\section*{Stored oxidant and the errors of the linear and parabolic limits}

The linear-parabolic law of thermal oxidation gives the oxide thickness $x$ as the positive root of
\begin{equation}\label{eq:law}
x^2+Ax=BT,\qquad T=t+\tau .
\end{equation}
Here $A$ is a positive length, $B$ is a positive area per unit time, $t$ is the duration of the oxidation, and the offset $\tau$ accounts for oxide present at $t=0$. The letter $T$ denotes a time throughout. Leaving out $x^2$ gives the linear estimate $x_{\mathrm{lin}}=(B/A)T$, and leaving out $Ax$ gives the parabolic estimate $x_{\mathrm{par}}=\sqrt{BT}$. Divide Eq.~\eqref{eq:law} first by $Ax$ and then, separately, by $x^2$:
\begin{equation}\label{eq:errors}
\frac{x_{\mathrm{lin}}}{x}=1+\frac{x}{A},\qquad
\frac{x_{\mathrm{par}}}{x}=\sqrt{1+\frac{A}{x}} .
\end{equation}
Both ratios exceed 1 for every $x>0$, so both estimates are too large.

These two identities rest on the assumptions behind Eq.~\eqref{eq:law}. One of them is the \emph{quasi-steady assumption}: the film hands oxidant on to the silicon without storing any on the way. We shall find where it enters, drop it, and derive what happens to Eq.~\eqref{eq:errors}. At each stop marked \textbf{Predict}, write down your answer before you read on.

\subsection*{The film with storage kept}

The following premises hold throughout.
\begin{enumerate}
\item The film is planar and grows at constant temperature and oxygen pressure. It starts from $x=0$ at $T=0$. Any oxide present at $t=0$ has grown under the same conditions during the time $\tau$, so $T$ is the age of the film.
\item New oxide forms at the silicon interface and lifts the older oxide as a rigid slab. The depth $z$ is measured from the outer surface. In this coordinate the oxide is at rest and the interface lies at $z=x(T)$.
\item The dissolved oxidant has a smooth number density $C(z,T)\ge 0$ and obeys Fick's law with diffusivity $D$. It does not react inside the film and does not enter the silicon.
\item The outer surface is in equilibrium with the gas, which fixes the density there at $C^*$.
\item The interface consumes $kC_i$ molecules per unit area and time, where $C_i=C(x,T)$. Each unit volume of new oxide takes up $N$ molecules.
\end{enumerate}
The quantities $D$, $k$, $C^*$ and $N$ are positive constants. With a dot for $d/dT$, the premises give
\begin{equation}\label{eq:diff}
\frac{\partial C}{\partial T}=D\frac{\partial^2C}{\partial z^2},\qquad C(0,T)=C^*,
\end{equation}
and
\begin{equation}\label{eq:rate}
N\dot x=kC_i .
\end{equation}

\begin{quote}
\textbf{Predict.} A condition on the flux at $z=x$ is still missing. Does the diffusive flux $-D\,\partial C/\partial z$ that arrives there equal the reaction rate $kC_i$? Remember that the interface moves.
\end{quote}

It exceeds the reaction rate. While the interface advances by $dx$, the reaction binds $N\,dx$ molecules per unit area. The new slice of oxide also holds $C_i\,dx$ molecules in solution, and diffusion has to supply both amounts. Hence
\begin{equation}\label{eq:interface}
-D\left.\frac{\partial C}{\partial z}\right|_{z=x}=(N+C_i)\,\dot x .
\end{equation}
Now differentiate the dissolved content of the film. Leibniz's rule gives a term $C_i\dot x$ from the moving limit, and Eqs.~\eqref{eq:diff}, \eqref{eq:rate} and \eqref{eq:interface} reduce the result to
\begin{equation}\label{eq:content}
\frac{d}{dT}\int_0^x C\,dz=-D\left.\frac{\partial C}{\partial z}\right|_{z=0}-kC_i .
\end{equation}
What enters at the surface and is not consumed at the interface is stored in the film.

\subsection*{Where the assumption enters}

\begin{quote}
\textbf{Predict.} Suppose that one and the same flux crosses every plane of the film and equals $kC_i$. Which terms of Eqs.~\eqref{eq:diff} and \eqref{eq:interface} have then been discarded?
\end{quote}

There are two. The term $\partial C/\partial T$ describes storage in oxide that already exists, and the term $C_i\dot x$ describes storage in the slice just formed. The quasi-steady assumption discards both. The profile then has no curvature, and the interface condition becomes $D(C^*-C_i)/x=kC_i$. Define
\begin{equation}\label{eq:AB}
A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N}.
\end{equation}
The straight profile and the growth rate that follows from Eq.~\eqref{eq:rate} are
\begin{equation}\label{eq:straight}
C_0(z)=C^*\left(1-\frac{2z}{2x+A}\right),\qquad \dot x=\frac{B}{2x+A}.
\end{equation}
Integrating $(2x+A)\dot x=B$ from $x=0$ at $T=0$ gives Eq.~\eqref{eq:law}.

Look at $C_0$ at a fixed depth $z>0$. It rises as $x$ grows, so the straight profile calls for the very storage that was discarded in deriving it. It cannot solve Eq.~\eqref{eq:diff} as it stands.

\begin{quote}
\textbf{Predict.} Compare the diffusion time $x^2/D$ with the growth time $x/\dot x$. Which dimensionless combination of $D$, $k$, $C^*$ and $N$ limits their ratio? Does the ratio grow without bound as the film thickens?
\end{quote}

With the rate in Eq.~\eqref{eq:straight},
\begin{equation}\label{eq:eps}
\frac{x^2/D}{x/\dot x}=\varepsilon\,\frac{2x}{2x+A}<\varepsilon,
\qquad \varepsilon=\frac{C^*}{N}=\frac{B}{2D}.
\end{equation}
The ratio stays below $\varepsilon$ at every thickness, because the growth slows down as the diffusion path lengthens. The parameter $\varepsilon$ compares the oxidant dissolved in a volume of saturated oxide with the oxidant bound in making that volume.

\subsection*{A growth law without the assumption}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:content} contains the unknown flux at the outer surface. Multiply the diffusion equation by a weight before you integrate it. Which weight removes that flux and leaves no integral of $C$ after integration by parts?
\end{quote}

The weight has to vanish at $z=0$ and have zero second derivative, so take $z$ itself. Define the first moment of the dissolved oxidant,
\begin{equation}\label{eq:moment}
M(T)=\int_0^x z\,C(z,T)\,dz .
\end{equation}
Leibniz's rule, Eq.~\eqref{eq:diff} and one integration by parts give
\begin{equation}\label{eq:Mdot1}
\dot M=xC_i\dot x+Dx\left.\frac{\partial C}{\partial z}\right|_{z=x}-D\,(C_i-C^*).
\end{equation}
Insert Eq.~\eqref{eq:interface} in the second term. Its part $-xC_i\dot x$ cancels the first term. In the last term replace $C_i$ by $N\dot x/k$, from Eq.~\eqref{eq:rate}. What remains is
\begin{equation}\label{eq:Mdot2}
\dot M=-Nx\dot x-\frac{DN}{k}\,\dot x+DC^* .
\end{equation}
Every term is a time derivative. Multiply by $2/N$, use Eq.~\eqref{eq:AB}, and integrate from $T=0$, where $x$ and $M$ vanish:
\begin{equation}\label{eq:full}
x^2+Ax+\varepsilon g\,x^2=BT,\qquad
g=\frac{2M}{C^*x^2}=\frac{2}{x^2}\int_0^x z\,\frac{C}{C^*}\,dz .
\end{equation}
No expansion in $\varepsilon$ has been made. The whole effect of storage sits in the number $g$, which is the mean of $C/C^*$ over the film, weighted by depth.

\begin{quote}
\textbf{Predict.} Can storage turn either estimate into an underestimate? Try to decide from the range of values open to $g$, without solving for the profile.
\end{quote}

It cannot. The density is non-negative, continuous and equal to $C^*$ at the surface, so $g>0$. For an upper bound use the maximum principle of the diffusion equation. Since the film starts with zero thickness, the largest value of $C$ up to any given time is taken on the outer surface or on the interface. A maximum above $C^*$ would have to lie on the interface, with $C_i>0$. There Eqs.~\eqref{eq:rate} and \eqref{eq:interface} make $\partial C/\partial z$ negative, so $C$ would be larger still just inside the film. This is a contradiction. Thus $C\le C^*$, and
\begin{equation}\label{eq:gbound}
0<g\le 1 .
\end{equation}
Divide Eq.~\eqref{eq:full} by $Ax$ and by $x^2$, as before:
\begin{equation}\label{eq:errorsfull}
\frac{x_{\mathrm{lin}}}{x}=1+(1+\varepsilon g)\,\frac{x}{A},\qquad
\frac{x_{\mathrm{par}}}{x}=\sqrt{1+\frac{A}{x}+\varepsilon g}\, .
\end{equation}
At a given thickness both ratios are larger than in Eq.~\eqref{eq:errors}. Both estimates therefore remain too large for every $\varepsilon>0$, and the identities of Eq.~\eqref{eq:errors} become lower bounds.

\subsection*{The first correction}

From here on take $\varepsilon\ll1$, and take the profile at a given thickness to have an expansion in powers of $\varepsilon$, so that $g=g_0+\varepsilon g_1+\dots$

\begin{quote}
\textbf{Predict.} To find the growth law to first order in $\varepsilon$, do you need the corrected profile? What value of $g_0$ do you expect for $x\ll A$, and what value for $x\gg A$?
\end{quote}

You do not need it. In Eq.~\eqref{eq:full} the number $g$ already carries a factor $\varepsilon$, so the straight profile of Eq.~\eqref{eq:straight} is enough:
\begin{equation}\label{eq:g0}
g_0=\frac{2}{x^2}\left[\frac{x^2}{2}-\frac{2x^3}{3(2x+A)}\right]
=1-\frac{4x}{3(2x+A)} .
\end{equation}
For $x\ll A$ the profile is nearly flat and $g_0$ tends to 1. For $x\gg A$ the profile is a triangle that falls to zero at the interface, and $g_0$ tends to $1/3$. The corrected growth law is
\begin{equation}\label{eq:first}
x^2+Ax+\varepsilon x^2\left[1-\frac{4x}{3(2x+A)}\right]=BT+O(\varepsilon^2).
\end{equation}
At a fixed thickness the two ratios rise, to first order, by
\begin{equation}\label{eq:dR}
\Delta_{\mathrm{lin}}=\varepsilon g_0\,\frac{x}{A},\qquad
\Delta_{\mathrm{par}}=\frac{\varepsilon g_0}{2\sqrt{1+A/x}} .
\end{equation}
Replacing $g_0$ by 1 turns these expressions into upper bounds on the full changes. For the first this follows directly from Eq.~\eqref{eq:gbound}. For the second, use in addition that the square root lies below its tangent.

\begin{quote}
\textbf{Predict.} Storage delays the moment at which a given thickness is reached. Double $C^*$ while $D$, $k$ and $N$ stay fixed. Does the delay double?
\end{quote}

To first order it does not change. The quasi-steady time is $T_0=(x^2+Ax)/B$, and Eq.~\eqref{eq:full} with $\varepsilon/B=1/(2D)$ gives
\begin{equation}\label{eq:delay}
T-T_0=g\,\frac{x^2}{2D}\le\frac{x^2}{2D}.
\end{equation}
The leading value $g_0$ depends on $x/A$, and $A$ does not contain $C^*$. Twice as much oxidant has to be stored, but it is delivered twice as fast. The time $T_0$ is halved, so it is the relative delay that doubles.

Next compare the two descriptions at the same age. Let $x_0$ be the root of Eq.~\eqref{eq:law}, and let $x$ be the thickness with storage. Subtracting the two growth laws gives
\begin{equation}\label{eq:subtract}
(x_0-x)(x_0+x+A)=\varepsilon g\,x^2 .
\end{equation}
Hence $x<x_0$. Because $g\le1$ and $x^2/(2x+A)$ increases with $x$,
\begin{equation}\label{eq:dxbound}
0<x_0-x\le\frac{\varepsilon\,x_0^2}{2x_0+A}.
\end{equation}
To first order, $x$ and $x_0$ may be interchanged in any term that carries $\varepsilon$. With the scaled thickness $y=2x/A$, Eq.~\eqref{eq:subtract} then becomes
\begin{equation}\label{eq:dx}
\frac{x_0-x}{x_0}=\frac{\varepsilon g_0\,x}{2x+A}
=\varepsilon\,\frac{y(y+3)}{6(1+y)^2}.
\end{equation}

\begin{quote}
\textbf{Predict.} Is this relative loss of thickness largest for thin films, for thick films, or in between?
\end{quote}

The derivative of the coefficient of $\varepsilon$ with respect to $y$ is $(3-y)/[6(1+y)^3]$. The loss starts from zero, peaks where this derivative vanishes, at $x/A=3/2$, and then falls towards $\varepsilon/6$. Its peak value is $3\varepsilon/16$.

The peak is shallow: in the plot of the first-order relative loss, in units of $\varepsilon$, against $x/A$, the curve climbs to $3/16$ and then sinks only to $1/6$. The upper curve is the bound of Eq.~\eqref{eq:dxbound} to the same order, obtained by replacing $g_0$ by 1. The two agree for thin films, where the profile is nearly flat, while for thick films the bound tends to $1/2$, three times the loss itself.

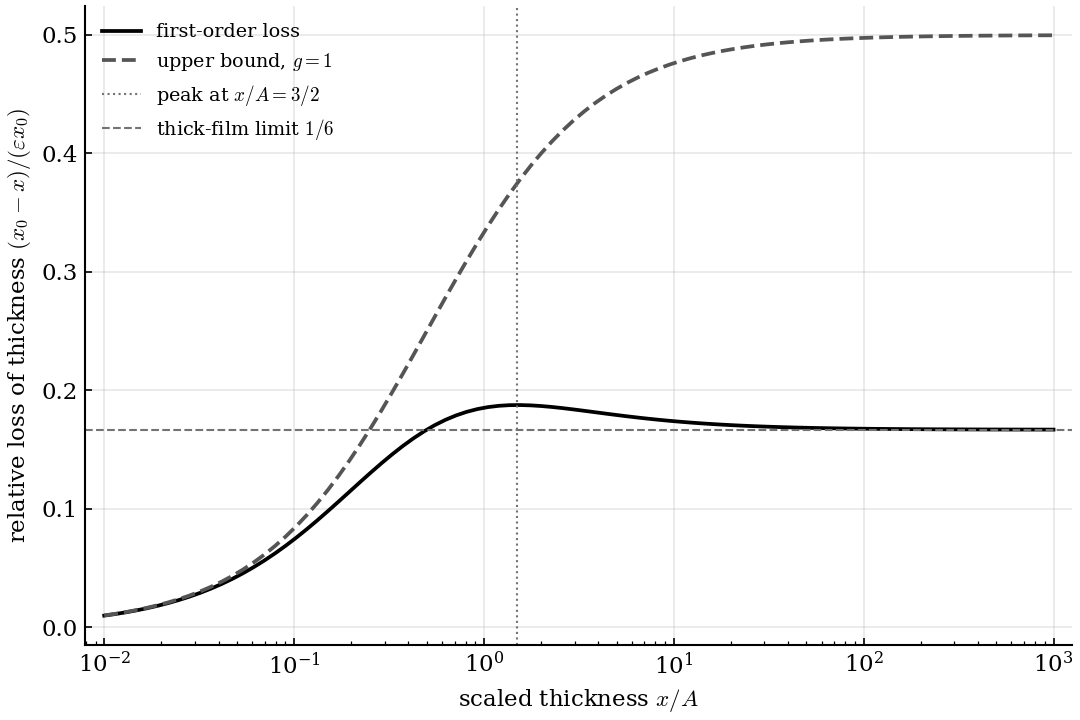

\subsection*{The corrected profile and the next order}

A second route to Eq.~\eqref{eq:first} solves for the profile itself. Put $s=2z/A$, $\theta=2BT/A^2$ and $u=C/C^*$. Regard $u$ as a function of $s$ and $y$, with interface value $u_i=u(y,y)$. Equations~\eqref{eq:diff}, \eqref{eq:rate} and \eqref{eq:interface} become
\begin{equation}\label{eq:scaled}
\frac{\partial^2u}{\partial s^2}=\varepsilon u_i\frac{\partial u}{\partial y},\qquad
\frac{dy}{d\theta}=u_i,\qquad
-\left.\frac{\partial u}{\partial s}\right|_{s=y}=u_i+\varepsilon u_i^2,
\end{equation}
with $u=1$ at $s=0$. The two storage terms are the two terms that carry $\varepsilon$. Write $p=1+y$ and $u=u_0+\varepsilon u_1+\dots$, where $u_0=1-s/p$ is the straight profile.

\begin{quote}
\textbf{Predict.} At a given thickness, does the corrected profile lie above or below the straight one? What does that imply for the sign of $g_1$?
\end{quote}

The terms of first order in Eq.~\eqref{eq:scaled} are
\begin{equation}\label{eq:u1problem}
\frac{\partial^2u_1}{\partial s^2}=\frac{s}{p^3},\qquad
-\left.\frac{\partial u_1}{\partial s}\right|_{s=y}=u_1(y,y)+\frac{1}{p^2},
\end{equation}
with $u_1=0$ at $s=0$. Integrate twice, and fix the coefficient of $s$ from the interface condition:
\begin{equation}\label{eq:u1}
u_1=\frac{s^3}{6p^3}-\frac{(y^3+3y^2+6y+6)\,s}{6p^4}.
\end{equation}
Inside the film $s^2p\le y^3+y^2$, so $u_1$ is negative for $0<s\le y$. The profile lies below the straight line, and $g_1$ must be negative.

At the interface $u_1(y,y)=-(p^3-1)/(3p^4)$. Inverting $dy/d\theta=u_i$ and integrating from $y=0$ gives, to first order,
\begin{equation}\label{eq:theta}
\frac{d\theta}{dy}=p+\frac{\varepsilon}{3}\left(p-\frac{1}{p^2}\right),\qquad
\theta=y+\frac{y^2}{2}+\varepsilon\,\frac{y^2(3+y)}{6(1+y)} .
\end{equation}
Multiply the second equation by $A^2/2$ and you recover Eq.~\eqref{eq:first}. Inserted in the definition of $g$, the same $u_1$ yields one order more:
\begin{equation}\label{eq:g1}
g_1=\frac{2}{y^2}\int_0^y s\,u_1\,ds=-\frac{2y\,(y^3+6y^2+15y+15)}{45\,(1+y)^4}.
\end{equation}
The next term on the left of Eq.~\eqref{eq:first} is therefore $\varepsilon^2g_1x^2$. For thick films $g_1$ tends to $-2/45$.

\subsection*{A check with an instantaneous reaction}

\begin{quote}
\textbf{Predict.} Let $k\to\infty$, so that $A=0$ and $C_i=0$. Equation~\eqref{eq:errors} then says that the parabolic estimate has no error. Does that survive when storage is kept?
\end{quote}

It does not, and this case can be solved in closed form. The pair
\begin{equation}\label{eq:similar}
C=C^*\left[1-\frac{\mathrm{erf}\bigl(z/\sqrt{4DT}\bigr)}{\mathrm{erf}\,\lambda}\right],\qquad
x=2\lambda\sqrt{DT}
\end{equation}
satisfies Eq.~\eqref{eq:diff} and makes $C$ vanish at the interface. Equation~\eqref{eq:interface} fixes the constant $\lambda$ through
\begin{equation}\label{eq:lambda}
\varepsilon=\sqrt{\pi}\,\lambda\,e^{\lambda^2}\,\mathrm{erf}\,\lambda
=2\lambda^2\left(1+\frac{2}{3}\lambda^2+\frac{4}{15}\lambda^4+\dots\right).
\end{equation}
Inverting the series gives $\lambda^2=\varepsilon/2-\varepsilon^2/6+\dots$ Since $BT/x^2=\varepsilon/(2\lambda^2)$ is the bracket in Eq.~\eqref{eq:lambda},
\begin{equation}\label{eq:thick}
\frac{BT}{x^2}=1+\frac{\varepsilon}{3}-\frac{2\varepsilon^2}{45}+\dots
\end{equation}
The coefficients are the thick-film limits of $g_0$ and $g_1$. To first order, the ratio $x_{\mathrm{par}}/x$ of a thick film thus levels off at $1+\varepsilon/6$, where Eq.~\eqref{eq:errors} has it tend to 1.

\subsection*{The size of the correction in a dry oxide}

Take a dry oxide of thickness $x=100$~nm on (100) silicon at $1000\,^{\circ}\mathrm{C}$. The temperature and the crystal face enter through the values of the constants. For these we use the assumed, round model parameters $A=150$~nm, $B=3\ \mathrm{nm^2/s}$, $C^*=5 \times 10^{16}\ \mathrm{cm^{-3}}$ and $N=2 \times 10^{22}\ \mathrm{cm^{-3}}$. The results below belong to this model.

Equations~\eqref{eq:AB} and \eqref{eq:eps} give $\varepsilon=2.50 \times 10^{-6}$, $D=6.00 \times 10^{-9}\ \mathrm{cm^2/s}$ and $k=8.00 \times 10^{-4}\ \mathrm{cm/s}$. The quasi-steady law reaches the stated thickness at $T_0=8330$~s. At that age the linear estimate is $167$~nm and the parabolic estimate is $158$~nm. They are too large by $66.7$ and $58.1$ percent.

\begin{quote}
\textbf{Predict.} The diffusion time is $x^2/D=0.0167$~s. Use Eq.~\eqref{eq:delay} to estimate the delay. Then multiply it by the growth rate, $0.00857$~nm/s, to estimate the thickness lost to storage.
\end{quote}

Here $y=1.33$, and Eq.~\eqref{eq:g0} gives $g_0=0.619$. The delay is $g_0/2$ times the diffusion time, or $0.00516$~s, and the thickness lost is $4.42 \times 10^{-5}$~nm. The table collects the first-order changes from Eqs.~\eqref{eq:dR}, \eqref{eq:delay} and \eqref{eq:dx}. Its last column gives the bounds that follow from $g\le1$, which need no expansion in $\varepsilon$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Quasi-steady & First-order change & Bound on its size\\
\hline
$x_{\mathrm{lin}}/x$ at fixed $x$ & $1.667$ & $+1.03 \times 10^{-6}$ & $1.67 \times 10^{-6}$\\
$x_{\mathrm{par}}/x$ at fixed $x$ & $1.581$ & $+4.89 \times 10^{-7}$ & $7.91 \times 10^{-7}$\\
Time to reach $x$ (s) & $8330$ & $+0.00516$ & $0.00833$\\
Thickness at $T_0$ (nm) & $100$ & $-4.42 \times 10^{-5}$ & $7.14 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

The relative loss of thickness is $4.42 \times 10^{-7}$, below the peak value $3\varepsilon/16=4.69 \times 10^{-7}$ that the model reaches at $x=225$~nm. Equation~\eqref{eq:g1} gives $g_1=-0.0960$, so the second-order term of the growth law is smaller in size than the first-order term by the factor $\varepsilon|g_1|/g_0=3.88 \times 10^{-7}$.

In this model, dropping the quasi-steady assumption multiplies the relative error of the linear estimate by $1+1.55 \times 10^{-6}$ and that of the parabolic estimate by $1+8.42 \times 10^{-7}$. Both estimates remain too large, and each error changes by less than two parts in a million of its own size.